\textbf{Student:} A precursor molecule in a narrow hole collides with the wall and with other molecules. I am asked to believe that the wall gives a diffusivity $d\bar v/3$, with $d$ the diameter and $\bar v$ the mean speed, and that one pressure separates a wall regime from a gas regime. How can there be diffusion in the wall regime, where the molecules do not meet each other?

\textbf{Lecturer:} The wall randomises their directions. We shall compute its effect with gas collisions switched off, then the effect of gas collisions with the wall removed, and then combine the two. The first part rests on five premises.

\begin{enumerate}
\item The hole is a straight circular cylinder of diameter $d=2a$, cross-section $A=\pi a^2$ and length $L$. The $z$ axis points into the hole, and fluxes are positive along $+z$. We take the limit of large $L/d$ and consider sections far from both ends.
\item The gas is classical and ideal, in a steady state, free of external forces, and at the uniform temperature $T$ of the wall. The diffusing species, labelled 1, has molecular mass $m_1$ and number density $n_1$. Its molecules are small compared with $d$.
\item The side wall returns each molecule at once from the point of impact, without reaction, storage or migration along the surface.
\item The scattering is diffuse: whatever their incoming velocities, the molecules leave the wall distributed as the outgoing half of a Maxwellian at rest at temperature $T$.
\item Molecules do not collide with each other. This premise will be replaced in the second part.
\end{enumerate}

\subsection*{What the wall emits}

\textbf{Student:} There are several thermal speeds. Why should the mean speed appear, and not the root mean square?

\textbf{Lecturer:} A particle flux is linear in the velocity, so it involves the first moment of the speed. With Boltzmann's constant $k_B$ and $\beta=m_1/(2k_BT)$, the normalised Maxwellian and its distribution of speeds are
\begin{equation}
f_M(v)=\left(\frac{\beta}{\pi}\right)^{3/2}e^{-\beta v^2},\qquad F(v)=4\pi v^2f_M(v).
\end{equation}
The integrals of $v^3e^{-\beta v^2}$ and $v^5e^{-\beta v^2}$ from zero to infinity are $1/(2\beta^2)$ and $1/\beta^3$. Hence
\begin{equation}
\bar v=\int_0^\infty vF\,dv=\frac{2}{\sqrt{\pi\beta}}=\sqrt{\frac{8RT}{\pi M}},\qquad
\langle v^3\rangle=\frac{4k_BT}{m_1}\,\bar v,
\label{eq:moments}
\end{equation}
where $R=N_Ak_B$ is the gas constant, $M=N_Am_1$ the molar mass and $N_A$ Avogadro's constant. The third moment will enter the gas friction.

Describe a direction of flight by its angle $\theta$ from the $+z$ axis and its azimuth $\varphi$, so that $d\Omega=\sin\theta\,d\theta\,d\varphi$. At a point on the wall, measure $\varphi$ from the normal that points into the gas. The angle $\psi$ between the flight and that normal then obeys $\cos\psi=\sin\theta\cos\varphi$, with $|\varphi|<\pi/2$. By premise 4 the outgoing distribution is $n_w(z)f_M(v)$, where the amplitude $n_w$ has the dimension of a density and is still unknown. Multiplying by the normal velocity gives the number emitted per unit area and time,
\begin{equation}
d\Gamma=n_w\,vF(v)\,dv\;\cos\psi\,\frac{d\Omega}{4\pi}.
\label{eq:cosine}
\end{equation}
This is the cosine law. Its integral over speeds and outgoing directions is
\begin{equation}
\Gamma=\frac{n_w\bar v}{4\pi}\int_0^\pi\sin^2\theta\,d\theta\int_{-\pi/2}^{\pi/2}\cos\varphi\,d\varphi=\frac{n_w\bar v}{4}.
\label{eq:emit}
\end{equation}

\subsection*{The flux along the hole}

\textbf{Student:} You have made the outgoing molecules a Maxwellian at rest. That has no drift, so where does a net flux come from?

\textbf{Lecturer:} From the variation of $n_w$ along the wall. Molecules that cross a section in the forward direction were emitted on one side of it, and those that cross backwards were emitted on the other. Pick a point in the section at $z$ and follow a flight backwards to the wall. Let $\ell$ be the length of that path projected on the plane of the section; it depends on the point and on $\varphi$, but not on $\theta$. The flight has length $\ell/\sin\theta$ and began at the axial position $z-\ell\cot\theta$. Without collisions or forces the distribution function is constant along a trajectory, by Liouville's theorem, so
\begin{equation}
f=n_w(z-\ell\cot\theta)\,f_M(v).
\end{equation}
Now try a linear amplitude with slope $G$, that is $n_w(z)=n_0+Gz$. Then
\begin{equation}
f=\left[n_w(z)-G\ell\cot\theta\right]f_M(v).
\label{eq:f}
\end{equation}

\textbf{Student:} You cannot just choose the profile. Premise 3 says that each piece of wall emits what it receives.

\textbf{Lecturer:} Then we test that balance. For a molecule arriving at the wall, measure $\varphi$ from the normal that points out of the gas. Its projected path is a chord of the circle, of length $\ell=d\cos\varphi$. The arrival rate per unit area is
\begin{equation}
\Gamma_{\mathrm{in}}=\frac{\bar v}{4\pi}\int_{-\pi/2}^{\pi/2}\!d\varphi\int_0^\pi\! d\theta\,
\left[n_w(z)-G\ell\cot\theta\right]\sin^2\theta\cos\varphi=\frac{n_w(z)\bar v}{4}.
\end{equation}
The term in $G$ drops out because $\sin\theta\cos\theta$ integrates to zero between $0$ and $\pi$. Arrival equals the emission \eqref{eq:emit} at each $z$, so the linear profile is a steady solution.

\textbf{Student:} But $n_w$ describes the wall. Fick's law needs the gradient of the density in the gas.

\textbf{Lecturer:} Integrate \eqref{eq:f} over all velocities:
\begin{equation}
n_1=\frac{1}{4\pi}\int_0^{2\pi}\!d\varphi\int_0^\pi\! d\theta\,\left[n_w(z)\sin\theta-G\ell\cos\theta\right]=n_w(z).
\end{equation}
The density is uniform over the section and equals the wall amplitude, so $G=dn_1/dz$. For the local axial flux $j$, insert the factor $v\cos\theta$ before integrating. This time the term in $n_w$ vanishes and the term in $G$ survives:
\begin{equation}
j=-\frac{\bar vG}{4\pi}\int_0^\pi\cos^2\theta\,d\theta\int_0^{2\pi}\ell\,d\varphi
=-\frac{\bar vG}{8}\int_0^{2\pi}\ell\,d\varphi .
\label{eq:j}
\end{equation}
The minus sign says that the flux runs towards lower density.

\textbf{Student:} That still depends on position. On the axis $\ell=a$ in every direction, which gives $j=-\pi a\bar vG/4$. At the wall the chords $d\cos\varphi$ integrate to $4a$, which gives $j=-a\bar vG/2$. Which of them defines the diffusivity?

\textbf{Lecturer:} We define it through the average $J$ of $j$ over the section, because $AJ$ is the number of molecules that pass per unit time. Exchange the order of integration and do the area integral first, at fixed $\varphi$. Cut the circle into strips parallel to the projected flight. The strip at distance $y$ from the centre has length $c=2\sqrt{a^2-y^2}$, and along it $\ell$ runs from $0$ to $c$. Thus
\begin{equation}
\int_A\ell\,dA=\int_{-a}^{a}\frac{c^2}{2}\,dy=\int_{-a}^{a}2(a^2-y^2)\,dy=\frac{8a^3}{3}.
\end{equation}
This does not depend on $\varphi$, so the remaining integral supplies a factor $2\pi$:
\begin{equation}
J=-\frac{\bar vG}{8}\,\frac{2\pi}{\pi a^2}\,\frac{8a^3}{3}=-\frac{2a\bar v}{3}\,G .
\end{equation}
With $d=2a$ we have Fick's law and its coefficient, the Knudsen diffusivity:
\begin{equation}
J=-D_K\frac{dn_1}{dz},\qquad D_K=\frac{d\,\bar v}{3}=\frac{d}{3}\sqrt{\frac{8RT}{\pi M}} .
\label{eq:DK}
\end{equation}
It is proportional to $d\sqrt{T/M}$ and contains neither the pressure nor a collision cross-section.

\textbf{Student:} I distrust the infinite tube. A linear density turns negative somewhere, and a molecule flying almost along the axis comes from arbitrarily far away. Could those flights dominate your integral?

\textbf{Lecturer:} We can bound their share. Flights that began farther than a distance $Z$ from the section have $|\ell\cot\theta|>Z$. They lie within an angle $\theta_0=\arctan(\ell/Z)$ of either axial direction, and $\theta_0\le d/Z$ because $\ell\le d$. Their share of the $\theta$ integral in \eqref{eq:j} is
\begin{equation}
\frac{2}{\pi/2}\int_0^{\theta_0}\cos^2\theta\,d\theta\le\frac{4\theta_0}{\pi}\le\frac{4d}{\pi Z}.
\end{equation}
The bound holds at each point and for each azimuth, so it holds for $J$, and it tends to zero as $Z/d$ grows. The long hole of premise 1 means that we can choose $Z$ large compared with $d$ while staying clear of both ends, with a gradient gentle enough that $|G|Z$ is less than the density at the section. The density is then positive over the stretch of wall that supplies the flux.

\subsection*{The same result from a random walk}

\textbf{Student:} It looks as if you could have taken a random walk with step $d$ and been done. Is the factor of one third more than a coincidence?

\textbf{Lecturer:} A random walk gives an independent derivation, provided that we compute the statistics of its steps. Dividing \eqref{eq:cosine} by \eqref{eq:emit} shows that the speed and direction of an emitted molecule are independent, with probabilities
\begin{equation}
dP_v=\frac{vF(v)}{\bar v}\,dv,\qquad dP_\Omega=\frac{1}{\pi}\sin^2\theta\cos\varphi\,d\theta\,d\varphi .
\end{equation}
A flight from wall to wall has length $s=d\cos\varphi/\sin\theta$ and axial displacement $\Delta z=d\cos\varphi\cot\theta$. The mean displacement is zero by symmetry, and
\begin{equation}
\langle s\rangle=\frac{d}{\pi}\int_0^\pi\sin\theta\,d\theta\int_{-\pi/2}^{\pi/2}\cos^2\varphi\,d\varphi=d,
\end{equation}
\begin{equation}
\langle\Delta z^2\rangle=\frac{d^2}{\pi}\int_0^\pi\cos^2\theta\,d\theta\int_{-\pi/2}^{\pi/2}\cos^3\varphi\,d\varphi=\frac{2d^2}{3}.
\end{equation}
The mean of $1/v$ under $dP_v$ is $1/\bar v$, since $F$ is normalised. The mean flight time is therefore $\tau=d/\bar v$. Successive flights are independent by premise 4. After a large number $N$ of them the elapsed time is $N\tau$, by the law of large numbers, and the position is Gaussian with variance $N\langle\Delta z^2\rangle$, by the central limit theorem. Diffusion in one dimension gives a variance $2D_Kt$ after a time $t$, so
\begin{equation}
D_K=\frac{\langle\Delta z^2\rangle}{2\tau}=\frac{2d^2/3}{2d/\bar v}=\frac{d\,\bar v}{3}.
\end{equation}
Isotropic steps of fixed length $d$ would have $\langle\Delta z^2\rangle=d^2/3$ and give half of this at the same $\tau$. The mean step is indeed $d$, but the factor of one third depends on the whole distribution of steps.

\subsection*{Friction against a carrier gas}

\textbf{Student:} Now put the other molecules back. To compare them with the wall I need a second diffusivity, and I need to know how it depends on pressure.

\textbf{Lecturer:} Remove the wall for the moment, and replace premise 5 by three others.

\begin{enumerate}
\setcounter{enumi}{5}
\item Species 1 is a trace in a carrier gas, species 2, of molecular mass $m_2$ and density $n_2\gg n_1$. The carrier is a Maxwellian at rest, and in the trace limit the total pressure is $p=n_2k_BT$.
\item Collisions are binary and elastic, between smooth hard spheres whose centres are a distance $\sigma$ apart at contact. Velocities before a collision are uncorrelated.
\item Species 1 is described by a Maxwellian shifted by a small drift velocity $u$ along $z$, so that $J=n_1u$. We work to first order in $u$.
\end{enumerate}

Let $\mathbf w$ be the velocity of a molecule 1 relative to a molecule 2, and let $\mu=m_1m_2/(m_1+m_2)$ be the reduced mass. A collision changes the momentum of molecule 1 by $\mu\,\Delta\mathbf w$, and it reverses the component of $\mathbf w$ along the line of centres. At impact parameter $b$, the squared cosine of the angle between that line and $\mathbf w$ is $1-b^2/\sigma^2$. The part of $\Delta\mathbf w$ along $\mathbf w$ is therefore $-2(1-b^2/\sigma^2)\,\mathbf w$, and the transverse part averages to zero around the direction of approach. Collisions in a ring of width $db$ occur at the rate $n_2w\,2\pi b\,db$, so the mean force at given $\mathbf w$ is
\begin{equation}
-n_2\mu\,w\,\mathbf w\int_0^\sigma 2\left(1-\frac{b^2}{\sigma^2}\right)2\pi b\,db=-n_2\mu\,\pi\sigma^2\,w\,\mathbf w .
\label{eq:force}
\end{equation}

\textbf{Student:} That force is quadratic in the velocity. Diffusion needs a friction linear in the drift.

\textbf{Lecturer:} It becomes linear on averaging over the thermal motion. The difference of two independent Gaussian velocities is Gaussian, and their variances add. Thus $\mathbf w$ has mean $u$ along $z$ and variance $k_BT/m_1+k_BT/m_2=k_BT/\mu$ in each component. To first order in $u$, its distribution is a Maxwellian at rest for the mass $\mu$, multiplied by $1+\mu uw_z/(k_BT)$. Denote averages over that resting Maxwellian by the subscript $0$. Isotropy lets us replace $w_z^2$ by $w^2/3$, and \eqref{eq:moments} with $\mu$ in place of $m_1$ gives
\begin{equation}
\langle w\,w_z\rangle=\frac{\mu u}{3k_BT}\langle w^3\rangle_0=\frac43\,\bar w\,u,\qquad
\bar w=\sqrt{\frac{8k_BT}{\pi\mu}} .
\end{equation}
Multiplying the average of \eqref{eq:force} by $n_1$ gives the axial force per unit volume that the carrier exerts on species 1,
\begin{equation}
\mathcal F_g=-\frac43\,\pi\sigma^2\mu\,\bar w\,n_2\,n_1u .
\label{eq:Fg}
\end{equation}
In the steady state, and to first order in $u$, this force balances the gradient of the partial pressure: $k_BT\,dn_1/dz=\mathcal F_g$. That is Fick's law $J=-D_{12}\,dn_1/dz$, with the binary diffusivity fixed by
\begin{equation}
\mathcal F_g=-\frac{k_BT}{D_{12}}\,J,\qquad
D_{12}=\frac{3k_BT}{4\pi\sigma^2\mu\bar w\,n_2}=\frac{3\bar w}{32\,n_2\sigma^2}.
\label{eq:D12}
\end{equation}
The last form uses $k_BT/\mu=\pi\bar w^2/8$. Substituting $n_2=p/(k_BT)$ shows that the product
\begin{equation}
[pD_{12}]=\frac{3k_BT\,\bar w}{32\,\sigma^2}
\label{eq:pD}
\end{equation}
is independent of pressure. The square brackets mark it as a single quantity, fixed by the gas pair and the temperature. This independence follows from the friction being proportional to the number of collision partners per unit volume.

\subsection*{Both resistances together}

\textbf{Student:} So there are two mechanisms of diffusion. Two mechanisms should carry more than one, and I would add $D_K$ and $D_{12}$.

\textbf{Lecturer:} Both act on the same molecules, and each removes axial momentum from them, so the quantities to combine are forces. Write the wall result in that form. In \eqref{eq:f} the term in $G$ is odd under $\theta\to\pi-\theta$ and adds nothing to the axial momentum flux, which remains $n_1k_BT$. The wall must balance the gradient of this flux. By \eqref{eq:DK}, its force per unit volume of the hole is
\begin{equation}
\mathcal F_w=k_BT\frac{dn_1}{dz}=-\frac{k_BT}{D_K}\,J .
\label{eq:Fw}
\end{equation}
We need one more premise.

\begin{enumerate}
\setcounter{enumi}{8}
\item When both kinds of collision occur, the two friction forces add, and each keeps the coefficient that it has in \eqref{eq:D12} or \eqref{eq:Fw}, with $J$ the flux averaged over the section.
\end{enumerate}

The momentum balance $k_BT\,dn_1/dz=\mathcal F_g+\mathcal F_w$ then gives
\begin{equation}
J=-D\,\frac{dn_1}{dz},\qquad \frac1D=\frac1{D_K}+\frac1{D_{12}} .
\label{eq:sum}
\end{equation}
This is the Bosanquet relation. It makes $D$ smaller than either of the separate diffusivities.

\textbf{Student:} Premise 9 is an assumption, and so is the resting carrier. If species 1 pushes on the carrier, why does the carrier stay put?

\textbf{Lecturer:} Premise 9 defines our model between the two limits, and \eqref{eq:sum} is a result of that model. For the carrier, take a hole with a closed bottom that consumes species 1 and does not consume species 2. In the steady state no net carrier flux crosses any section, and a gradient of the carrier's partial pressure takes up the push. Its magnitude is $k_BT|J|/D_{12}$, which by \eqref{eq:sum} is less than $k_BT|dn_1/dz|$. The carrier density therefore changes along the hole by less than $n_1$ does. Its relative change vanishes in the trace limit, and $D_{12}$ is uniform along the hole.

Since the side wall consumes nothing, $J$ is also uniform. Integrating \eqref{eq:sum} over the length, in the long-hole limit, gives
\begin{equation}
n_1(0)-n_1(L)=(\mathcal R_w+\mathcal R_g)\,AJ,\qquad
\mathcal R_w=\frac{L}{AD_K},\quad \mathcal R_g=\frac{L}{AD_{12}} .
\end{equation}
These are the gas--wall and gas--gas resistances, and they act in series. Their ratio is
\begin{equation}
\frac{\mathcal R_g}{\mathcal R_w}=\frac{D_K}{D_{12}}=\frac{d\,\bar v}{3}\,\frac{p}{[pD_{12}]} .
\end{equation}
It is proportional to $p$ and passes through unity at the total pressure
\begin{equation}
p^*=\frac{3\,[pD_{12}]}{d\,\bar v}.
\label{eq:pstar}
\end{equation}
This is the pressure of regime change, and the length of the hole has cancelled from it. In terms of it,
\begin{equation}
D=\frac{D_K}{1+p/p^*},\qquad \frac{\mathcal R_g}{\mathcal R_w+\mathcal R_g}=\frac{p}{p+p^*}.
\label{eq:share}
\end{equation}
For $p\ll p^*$ the diffusivity tends to $D_K$ and ceases to depend on pressure. For $p\gg p^*$ it tends to $D_{12}$ and falls as $1/p$. The change is smooth, with $D=D_K/2$ at $p^*$. That value of $D$ rests on premise 9, whereas \eqref{eq:pstar} itself states where the two separately derived diffusivities are equal.

\textbf{Student:} I would have skipped all this and set the mean free path equal to $d$. Is that not the same pressure?

\textbf{Lecturer:} The two conditions differ by a factor that depends on the masses. Insert \eqref{eq:pD} into \eqref{eq:pstar} and use $\bar w/\bar v=\sqrt{m_1/\mu}$:
\begin{equation}
p^*=\frac{9k_BT}{32\,\sigma^2d}\sqrt{1+\frac{m_1}{m_2}} .
\label{eq:hs}
\end{equation}
For hard spheres of fixed size, $p^*$ is thus proportional to $T/d$. A molecule of species 1 collides with the carrier at the mean rate $\nu=n_2\pi\sigma^2\bar w$, and we define its mean free path as $\lambda=\bar v/\nu$. At the density $n_2=p^*/(k_BT)$ this becomes
\begin{equation}
\frac{\lambda^*}{d}=\frac{32}{9\pi}\,\frac{\bar v^2}{\bar w^2}=\frac{32}{9\pi}\,\frac{m_2}{m_1+m_2}.
\label{eq:lam}
\end{equation}
The mass factor comes from the friction. Dividing the magnitude of \eqref{eq:Fg} by that of the momentum density $n_1m_1u$ shows that the drift relaxes at the rate $\tfrac43\nu\,m_2/(m_1+m_2)$. A heavy molecule in a light carrier needs many collisions to lose its drift, so its mean free path is already shorter than $d$ when the gas resists as much as the wall does.

\subsection*{Tungsten hexafluoride in a contact hole}

\textbf{Student:} Then give me a case. Does WF$_6$ in a contact hole feel the carrier gas or the wall?

\textbf{Lecturer:} Take a trace of WF$_6$ in argon, in a long hole of diameter 100~nm at 700~K and a total pressure of 5~kPa. The molecular masses are given as 297.83~amu and 39.95~amu. We model the side wall as inert and diffusely scattering, and the collisions as those of hard spheres with an assumed contact distance $\sigma$ of 0.45~nm. Every number that depends on $\sigma$ belongs to this model and is not a measured property of the gas pair.

From \eqref{eq:moments}, the mean speed of WF$_6$ is 223~m/s. The Knudsen diffusivity \eqref{eq:DK} is then 0.0744~cm$^2$/s, and it does not involve $\sigma$.

The reduced mass is 35.2~amu and the mean relative speed is 649~m/s. Equation \eqref{eq:pD} gives 2.90~Pa\,m$^2$/s for $[pD_{12}]$. By \eqref{eq:pstar}, the two resistances are equal at a pressure $p^*$ of 390~kPa. At that pressure \eqref{eq:lam} gives a mean free path of 13.4~nm. Your condition $\lambda=d$ is met at 52.2~kPa, lower than $p^*$ by a factor of 7.47.

At the stated 5~kPa, the binary diffusivity is 5.80~cm$^2$/s. Equation \eqref{eq:share} gives a combined diffusivity of 0.0734~cm$^2$/s, and gas--gas collisions supply 1.26\,\% of the resistance.

The combined diffusivity $D$ in the figure follows the plateau $D_K$ at low pressure and bends onto the $1/p$ line of $D_{12}$ around $p^*$, where the two separate diffusivities cross. The curves are for WF$_6$ in argon with $T$ held at 700~K, $d$ at 100~nm and $\sigma$ at the assumed 0.45~nm. The stated 5~kPa lies well within the plateau, and even at the pressure where $\lambda=d$ the model gives a $D$ that is still 88\,\% of $D_K$.

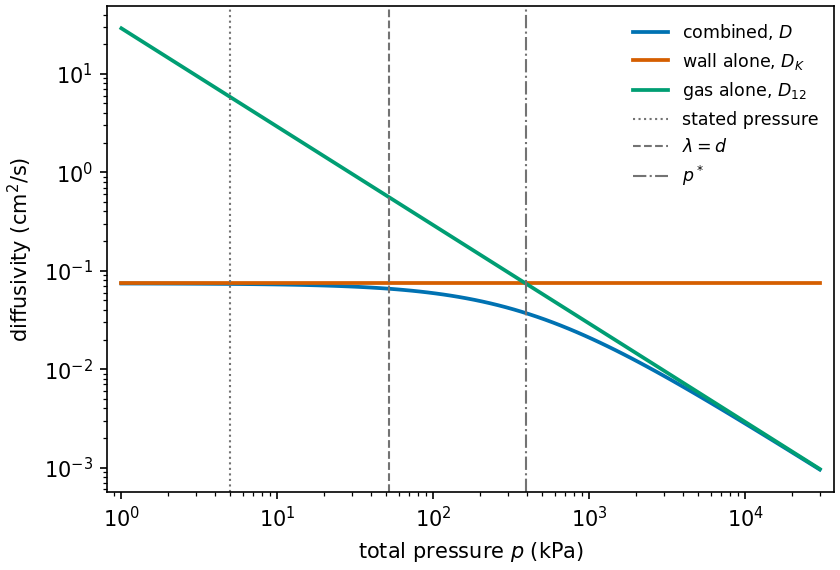

\textbf{Student:} You assumed $\sigma$. Could another choice reverse the verdict?

\textbf{Lecturer:} By \eqref{eq:hs}, $p^*$ varies as $1/\sigma^2$. To bring it down to 5~kPa, the contact distance would have to be 3.98~nm, which is 8.84 times the assumed value. For any smaller contact distance, the wall supplies the larger part of the resistance to WF$_6$ transport in this model hole.